\section*{Worked problem: curvature of a silicon wafer under a line grating}

\paragraph{Problem.}
A free Si(001) disc of thickness $h_s=300\,\mu\mathrm{m}$ and radius $r=10$~mm carries on one face a sputtered film patterned into parallel lines of height $t=200$~nm, width $b=100$~nm and pitch $p=200$~nm. The lines run along $[110]$. The film is a model material, assumed to carry a uniaxial stress along the lines. The bare disc is flat. With the grating it is concave on the film side along the lines, and the curvature in that direction is given as $\kappa_\parallel=10\,\mathrm{km}^{-1}$. The stiffness constants of silicon are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (compiled values, Oses 2018).

\begin{enumerate}
\item[(a)] Derive the relation between film force and curvature for a homogeneous wafer whose plane is a mirror plane of its elastic tensor.
\item[(b)] Find the mean stress in the lines and the curvature across them.
\item[(c)] Find the curvatures when lines with the same stress run along $[100]$, and when they make the angle $\pi/8$ with $[100]$.
\item[(d)] Replace the grating by a continuous film with an equal-biaxial force per unit length of the same magnitude. Compare the curvatures of Si(001) and Si(110) wafers of thickness $h_s$.
\end{enumerate}

\paragraph{Premises and conventions.}
The wafer is linearly elastic and occupies $-h_s/2\le z\le h_s/2$, with the film bonded to the face $z=h_s/2$. We take $t\ll h_s$ and $p\ll h_s$, so that the film acts as a uniform membrane on that face. We take $h_s\ll r$ and describe the region away from the rim, where the free edge enters through the vanishing of the resultant force and moment. The deflection is small compared with $h_s$, and the linear strain--displacement relations are used.

In-plane stresses and strains are written as columns with the Voigt indices $1,2,6$:
\begin{equation}
\sigma=(\sigma_{xx},\sigma_{yy},\sigma_{xy})^{T},\qquad
e=(\varepsilon_{xx},\varepsilon_{yy},2\varepsilon_{xy})^{T}.
\end{equation}
Tension is positive. The force vector $f$, a force per unit length, is the film stress in the bent state, integrated over the film height and averaged over one pitch. With $w_0(x,y)$ the displacement of the midplane along $+z$, the curvature vector is
\begin{equation}
k=(\kappa_x,\kappa_y,2\kappa_{xy})^{T}
=\left(\frac{\partial^2w_0}{\partial x^2},\frac{\partial^2w_0}{\partial y^2},
2\frac{\partial^2w_0}{\partial x\,\partial y}\right)^{T}.
\end{equation}
A positive curvature thus means that the film side is concave.

\paragraph{(a) The anisotropic Stoney relation.}
Since the load is uniform, we seek a wafer stress that depends on $z$ alone. Equilibrium then makes $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ independent of $z$, and the free back face makes them zero. Hooke's law gives
\begin{equation}
e=S\sigma,
\label{eq:hooke}
\end{equation}
where the in-plane compliance $S$ consists of rows and columns $1,2,6$ of the full $6\times6$ compliance matrix.

The reflection $z\to-z$ reverses $\varepsilon_{xz}$ and $\varepsilon_{yz}$ but leaves the in-plane stresses unchanged, so the mirror symmetry requires $\varepsilon_{xz}=\varepsilon_{yz}=0$. Because $\varepsilon_{zz}$ depends on $z$ alone, the normal displacement is $w_0(x,y)$ plus a function of $z$. Integrating the conditions of zero shear gives the in-plane displacements $u=u_0-z\,\partial w_0/\partial x$ and $v=v_0-z\,\partial w_0/\partial y$, with $u_0$ and $v_0$ their midplane values. Hence
\begin{equation}
e(z)=e_0-zk,\qquad \sigma(z)=S^{-1}(e_0-zk),
\end{equation}
with a constant midplane strain $e_0$ and constant $k$.

The resultant force and the resultant moment about the midplane vanish for wafer and film together. The film has the lever arm $h_s/2$, so
\begin{align}
0&=\int_{-h_s/2}^{h_s/2}\sigma\,dz+f=h_sS^{-1}e_0+f,\\
0&=\int_{-h_s/2}^{h_s/2}z\,\sigma\,dz+\frac{h_s}{2}f
=-\frac{h_s^3}{12}S^{-1}k+\frac{h_s}{2}f.
\end{align}
The first equation gives $e_0=-Sf/h_s$. The second is the Stoney relation for an anisotropic wafer,
\begin{equation}
k_i=\frac{6}{h_s^2}\sum_{j}S_{ij}f_j,\qquad i,j\in\{1,2,6\}.
\label{eq:stoney}
\end{equation}
The elastic constants of the film do not appear in it.

\paragraph{(b) Stress in the lines.}
Take $x$ along $[100]$ and $y$ along $[010]$. For the cubic crystal
\begin{equation}
S=\begin{pmatrix}s_{11}&s_{12}&0\\ s_{12}&s_{11}&0\\ 0&0&s_{44}\end{pmatrix},
\end{equation}
and inversion of the $6\times6$ stiffness matrix gives
\begin{align}
s_{11}&=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}=7.691\ \mathrm{TPa}^{-1},\\
s_{12}&=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}=-2.142\ \mathrm{TPa}^{-1},\\
s_{44}&=\frac{1}{C_{44}}=12.58\ \mathrm{TPa}^{-1}.
\end{align}
We measure the anisotropy by
\begin{equation}
s_0=s_{11}-s_{12}-\tfrac12s_{44}=3.544\ \mathrm{TPa}^{-1}.
\end{equation}

Let the lines make the angle $\theta$ with $[100]$, and let $\sigma_L$ be their longitudinal stress averaged over a line cross-section. They cover the fraction $b/p$ of the surface, so
\begin{equation}
f=f_0\,(\cos^2\theta,\ \sin^2\theta,\ \sin\theta\cos\theta)^{T},\qquad
f_0=\sigma_L\,t\,\frac{b}{p}.
\end{equation}
With the abbreviation $A=6f_0/h_s^2$, Eq.~\eqref{eq:stoney} becomes
\begin{equation}
\begin{aligned}
\kappa_x&=A\,(s_{11}\cos^2\theta+s_{12}\sin^2\theta),\\
\kappa_y&=A\,(s_{12}\cos^2\theta+s_{11}\sin^2\theta),\\
2\kappa_{xy}&=A\,s_{44}\sin\theta\cos\theta.
\end{aligned}
\label{eq:crystal}
\end{equation}
The second derivative of $w_0$ along a direction at the angle $\varphi$ to $[100]$ is
\begin{equation}
\kappa(\varphi)=\kappa_x\cos^2\varphi+\kappa_y\sin^2\varphi+2\kappa_{xy}\sin\varphi\cos\varphi.
\label{eq:direction}
\end{equation}
Setting $\varphi=\theta$ and $\varphi=\theta+\pi/2$ gives the curvatures along and across the lines. The mixed derivative along these two directions is the twist, $\kappa_{\parallel\perp}=\tfrac12(\kappa_y-\kappa_x)\sin2\theta+\kappa_{xy}\cos2\theta$. Inserting Eq.~\eqref{eq:crystal}, we obtain
\begin{equation}
\begin{aligned}
\kappa_\parallel&=A\left(s_{11}-\tfrac12s_0\sin^22\theta\right),\\
\kappa_\perp&=A\left(s_{12}+\tfrac12s_0\sin^22\theta\right),\\
\kappa_{\parallel\perp}&=-\tfrac14A\,s_0\sin4\theta.
\end{aligned}
\label{eq:lines}
\end{equation}

For lines along $[110]$, $\theta=\pi/4$ and the twist vanishes. The first of Eqs.~\eqref{eq:lines} yields
\begin{equation}
f_0=\frac{\kappa_\parallel h_s^2}{6\,(s_{11}-s_0/2)}
=\frac{(10\ \mathrm{km}^{-1})(300\ \mu\mathrm{m})^2}{6\,(5.919\ \mathrm{TPa}^{-1})}
=25.3\ \mathrm{N/m}.
\end{equation}
The stress in the model lines is tensile:
\begin{equation}
\sigma_L=\frac{f_0\,p}{t\,b}
=\frac{(25.3\ \mathrm{N/m})(200\ \mathrm{nm})}{(200\ \mathrm{nm})(100\ \mathrm{nm})}
=253\ \mathrm{MPa}.
\end{equation}
Across the lines,
\begin{equation}
\kappa_\perp=A\left(s_{12}+\tfrac12s_0\right)
=(1.69\ \mathrm{GPa/m})(-0.370\ \mathrm{TPa}^{-1})
=-0.625\ \mathrm{km}^{-1}.
\end{equation}
The two curvatures have opposite signs, so the wafer is a saddle. It bends across the lines, although the film exerts no force in that direction, because of its own Poisson coupling. The largest deflection from the tangent plane at the centre is $\kappa_\parallel r^2/2=500$~nm, less than a hundredth of $h_s$, in keeping with the premise of small deflection.

\paragraph{(c) Other line directions.}
The same line stress means the same $A$, and Eqs.~\eqref{eq:lines} give the following values.
\begin{center}
\begin{tabular}{lccc}
\hline
$\theta$ & $\kappa_\parallel$ (km$^{-1}$) & $\kappa_\perp$ (km$^{-1}$) & $\kappa_{\parallel\perp}$ (km$^{-1}$)\\
\hline
$0$, along $[100]$ & $12.99$ & $-3.62$ & $0$\\
$\pi/8$ & $11.50$ & $-2.12$ & $-1.50$\\
$\pi/4$, along $[110]$ & $10.00$ & $-0.62$ & $0$\\
\hline
\end{tabular}
\end{center}
The ratio $-\kappa_\perp/\kappa_\parallel$ is the in-plane Poisson ratio of the wafer for stress along the lines. It falls from $0.279$ for $[100]$ to $0.0625$ for $[110]$.

The curvatures along and across the lines are compared with the twist in the figure, which follows Eqs.~\eqref{eq:lines} as the lines turn from $[100]$ to $[010]$ at fixed $\sigma_L=253$~MPa and $h_s=300\,\mu\mathrm{m}$. The two curvatures have opposite signs at every angle, so the wafer is always a saddle, and both are smallest in magnitude for lines along $[110]$. The twist vanishes for lines along $[100]$, $[110]$ and $[010]$ and is largest in magnitude midway between these directions.

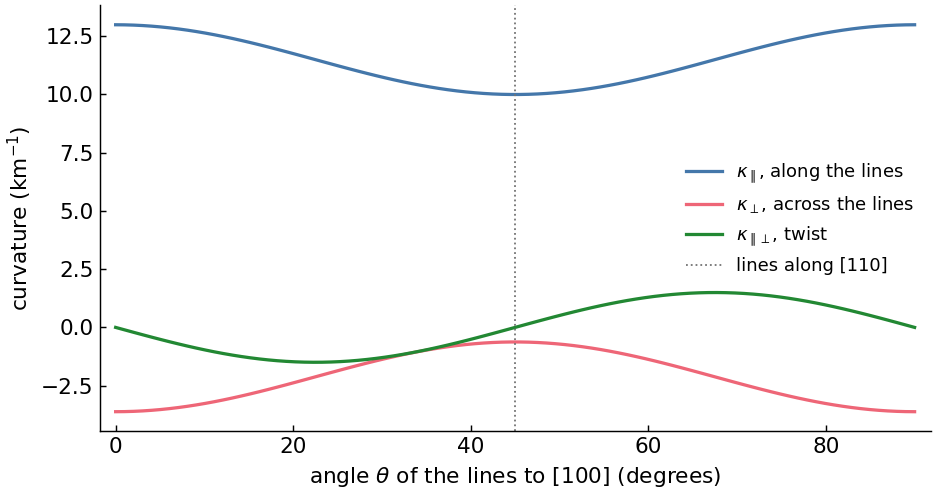

At $\theta=\pi/8$ the twist is nonzero, so the lines are not a principal direction of curvature. Equation~\eqref{eq:direction} has its maximum at the angle $\varphi=\psi$ that satisfies
\begin{equation}
\tan2\psi=\frac{2\kappa_{xy}}{\kappa_x-\kappa_y}
=\frac{s_{44}}{2(s_{11}-s_{12})}\tan2\theta.
\end{equation}
This gives $\psi=16.3^\circ$: the direction of strongest bending is turned from the lines toward $[100]$ by $6.2^\circ$.

\paragraph{(d) Equal-biaxial film.}
Now $f=f_0(1,1,0)^T$ in any in-plane axes. By Eqs.~\eqref{eq:hooke} and \eqref{eq:stoney}, the curvature along an in-plane unit vector $\mathbf a$ is $A$ times the wafer strain along $\mathbf a$ per unit equal-biaxial stress. In the cube axes, with Cartesian indices $\mu,\nu$ and no implied sums, Hooke's law reads
\begin{equation}
\varepsilon_{\mu\nu}=s_{12}\,\delta_{\mu\nu}\sum_\lambda\sigma_{\lambda\lambda}
+\tfrac12s_{44}\,\sigma_{\mu\nu}+s_0\,\delta_{\mu\nu}\,\sigma_{\mu\nu}.
\end{equation}
A unit equal-biaxial stress in the plane with unit normal $\mathbf m$ has the components $\delta_{\mu\nu}-m_\mu m_\nu$. Inserting it and projecting the strain on $\mathbf a$, with $\mathbf a\cdot\mathbf m=0$, gives
\begin{equation}
\kappa(\mathbf a)=A\Bigl(s_{11}+s_{12}-s_0\sum_\mu a_\mu^2m_\mu^2\Bigr).
\end{equation}
Both (001) and (110) are mirror planes of the cubic elastic tensor, so the premise of part (a) holds for both wafers.

On Si(001) the sum vanishes for every in-plane $\mathbf a$, and the wafer takes the same curvature in all directions,
\begin{equation}
\kappa=\frac{6f_0}{h_s^2}(s_{11}+s_{12})=9.38\ \mathrm{km}^{-1}.
\end{equation}
This is the scalar Stoney formula with the biaxial modulus $1/(s_{11}+s_{12})=180$~GPa.

On Si(110) the sum ranges from $0$ along $[001]$ to $1/2$ along $[1\bar10]$, and the principal curvatures are
\begin{align}
\kappa_{[001]}&=A\,(s_{11}+s_{12})=9.38\ \mathrm{km}^{-1},\\
\kappa_{[1\bar10]}&=A\left(s_{11}+s_{12}-\tfrac12s_0\right)=6.38\ \mathrm{km}^{-1}.
\end{align}
Their ratio, $1.47$, is fixed by the elastic constants of the wafer. An equal-biaxial film stress therefore need not produce equal curvatures.